QUESTION

In a model of spheres of PS-b-P2VP, the P2VP block is taken to form the core, with χN = 30. The core-block propagator q starts from q = 1 at the free end and is advanced by the symmetric split step. One condition is then changed while all others stay fixed:

(a) the contour step is halved;
(b) χN is raised to 40;
(c) the sphere radius is raised to 1.8 Rg;
(d) the core fraction is raised to 0.18.

Predict the sign of the splitting error at the sphere centre and the factor by which each change alters it, first by reasoning and then by calculation. Find also how many steps restore the original accuracy after change (b).

CONVENTIONS AND MODEL

The chain has N segments of statistical length a, and Rg = a√(N/6). Contour position is t = s/N, the step is h = Δs/N, lengths are in units of Rg, and W = Nw is the field on the whole chain. Then

∂q/∂t = (∇² − W) q,
S(h) = exp(−hW/2) exp(h∇²) exp(−hW/2).

This S is the same operator as exp(−wΔs/2) exp(Δs a²∇²/6) exp(−wΔs/2).

The core field is an assumed parabola, W = κr² with κ = χN/R². The assumed radius is R = 1.5 and the assumed core fraction is f = 0.15. The given step is h = 0.01, so the core block takes 15 steps. The field is prescribed: it is not solved again after a change.

STEP 1. WHY THE ERROR IS OF SECOND ORDER

Put A = −W and B = ∇². Expanding the logarithm of the symmetric product to third order gives

S(h) = exp[h(A + B) + h³E + O(h⁵)],
E = −(1/24)[A,[A,B]] + (1/12)[B,[B,A]].

The terms in h² cancel because S(h)S(−h) = 1 in the formal expansion, which leaves odd powers of h in the exponent.

The first nested commutator is [A,[A,B]] = 2|∇W|². In one coordinate the second is

[B,[B,A]] = −(W″″ + 4W‴∂ + 4W″∂²).

For a smooth periodic field and smooth q, both act on q to give bounded functions. One step therefore has a local error of order h³.

For n steps, with L = A + B,

S^n − exp(nhL) = Σ (j = 0 … n−1) S^(n−1−j) [S − exp(hL)] exp(jhL).

In the maximum norm, S multiplies a function by at most exp(−hW_min), so the powers of S stay bounded at fixed nh. The sum has n = (nh)/h terms of order h³. The global error at fixed chain length is thus of order h².

The parabola is unbounded, so its error is now derived directly.

STEP 2. THE ERROR IN THE SPHERE

Let Ω = 2√κ = 2√(χN)/R. The solution of the continuous equation with q = 1 at t = 0 is

q(r,t) = cosh(Ωt)^(−3/2) exp[−(Ω/4) tanh(Ωt) r²].

The split step also keeps a Gaussian a Gaussian. Each half step in the field adds hκ/2 to the coefficient b in exp(−br²). The diffusion step gives

exp(h∇²) exp(−br²) = (1 + 4hb)^(−3/2) exp[−br²/(1 + 4hb)].

Define θ by cosh θ = 1 + 2κh², which is equivalent to sinh(θ/2) = Ωh/2. Suppose that after j steps

b_j = (sinh θ/4h) tanh(jθ), with prefactor cosh(jθ)^(−3/2).

This holds at j = 0. After the first half step in the field,

1 + 4h(b_j + hκ/2) = cosh θ + sinh θ tanh(jθ) = cosh[(j+1)θ]/cosh(jθ),

so the prefactor becomes cosh[(j+1)θ]^(−3/2). After the second half step,

4h b_(j+1) = cosh θ − cosh(jθ)/cosh[(j+1)θ] = sinh θ tanh[(j+1)θ].

The form therefore holds for every j.

At the centre, splitting replaces Ω by

Ω_h = θ/h = (2/h) arsinh(Ωh/2) = Ω − Ω³h²/24 + O(h⁴).

Define the error as ε = ln[q_split(0,f)/q(0,f)]. Then

ε = (3/2) ln[cosh(Ωf)/cosh(Ω_h f)]
  = h²Ω³f tanh(Ωf)/16 + O(h⁴).

Since arsinh x < x for x > 0, Ω_h < Ω and ε > 0. The split propagator is too large at the centre, before and after each of the four changes.

For the starting model, Ω = 7.30. The leading term gives ε = 2.92 × 10⁻⁴ and the full formula gives ε = 2.92 × 10⁻⁴.

STEP 3. PREDICTION BY REASONING

The leading term fixes the direction of each response. For x > 0, tanh x rises while (tanh x)/x falls. Multiplying x by λ > 1 therefore multiplies tanh x by a factor between 1 and λ. These two bounds limit the size of the response before any hyperbolic function is evaluated.

(a) Halving h at fixed f doubles the number of steps, while each local error falls by a factor of 8. The global error falls to 1/4.

(b) Raising χN steepens the field. Ω grows as (χN)^(1/2), so ε grows by a factor between the powers 3/2 and 2 of the χN ratio: between 1.54 and 1.78.

(c) A larger radius flattens the field. Ω varies as 1/R, so ε falls to a factor between the fourth and third powers of the old radius divided by the new one: between 0.482 and 0.579.

(d) A longer core block adds steps at unchanged h. The explicit f and the tanh both grow, so ε rises by a factor between the first and second powers of the f ratio: between 1.20 and 1.44.

STEP 4. CALCULATION

Each factor is the new ε divided by the starting ε.

(a) h halved:
leading term 0.250; full formula 0.250; new ε = 7.29 × 10⁻⁵.

(b) χN = 40:
leading term 1.64; full formula 1.64; new ε = 4.79 × 10⁻⁴.

(c) R = 1.8 Rg:
leading term 0.523; full formula 0.523; new ε = 1.53 × 10⁻⁴.

(d) f = 0.18:
leading term 1.30; full formula 1.30; new ε = 3.79 × 10⁻⁴.

The signs of all four responses agree with the reasoning, and the factors for (b), (c) and (d) lie inside their predicted intervals.

STEP 5. RESTORING THE ACCURACY AFTER CHANGE (b)

At fixed f, the leading error varies as 1/n², where n = f/h is the number of core steps. To offset the factor 1.64, n must grow by its square root, 1.28. This gives n = 19.2, which is rounded up to 20.

The full formula confirms the count. With 20 steps, ε = 2.69 × 10⁻⁴, below the starting value 2.92 × 10⁻⁴. With 19 steps, ε = 2.99 × 10⁻⁴, above it. Because (arsinh x)/x falls as x rises, ε increases with h, so every smaller number of steps also fails.

How many core steps bring the error back to its starting value once χN has been raised? The plot shows ε from the full formula, divided by its starting value, against n for χN = 30 and χN = 40, with R = 1.5 Rg and f = 0.15 held fixed; n is drawn as continuous, though only whole numbers can be run. At 15 steps the curve for the higher χN lies a factor of 1.64 above the starting error, and 20 is the first whole number of steps at which it lies below.

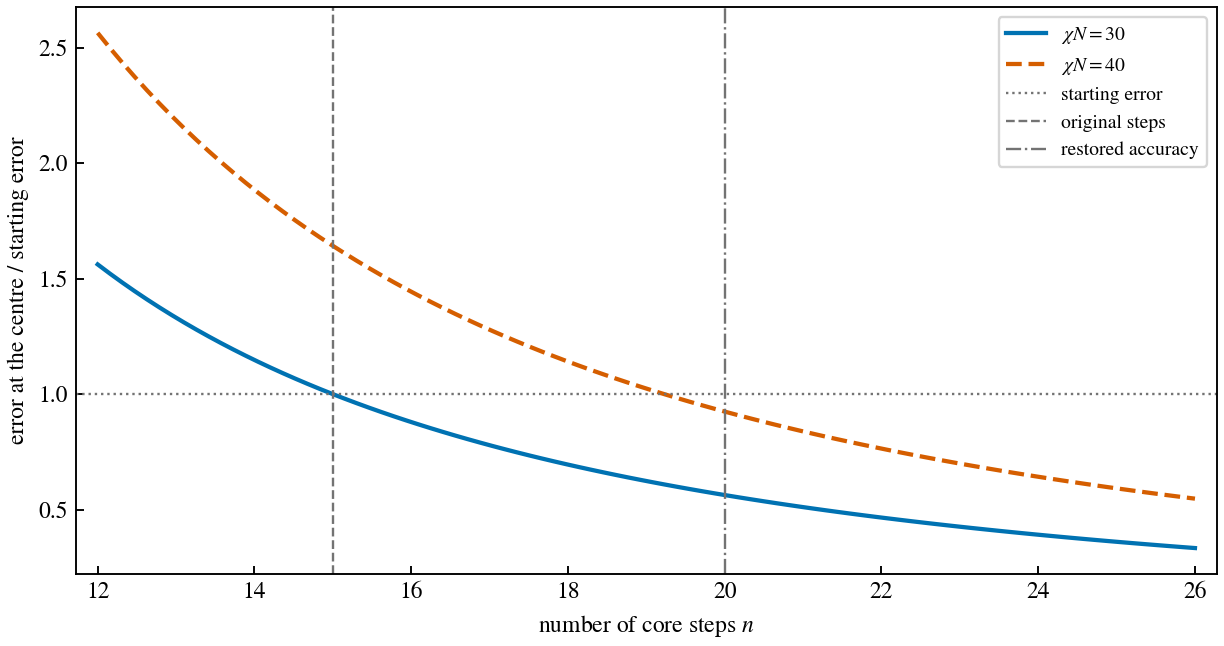

ANSWER

The splitting error at the centre is positive throughout. It falls to about 0.250 of its starting value in (a), rises by a factor of 1.64 in (b), falls to 0.523 of its starting value in (c), and rises by a factor of 1.30 in (d). After change (b), 20 core steps restore the original accuracy. These numbers belong to the prescribed parabolic field with the assumed R and f.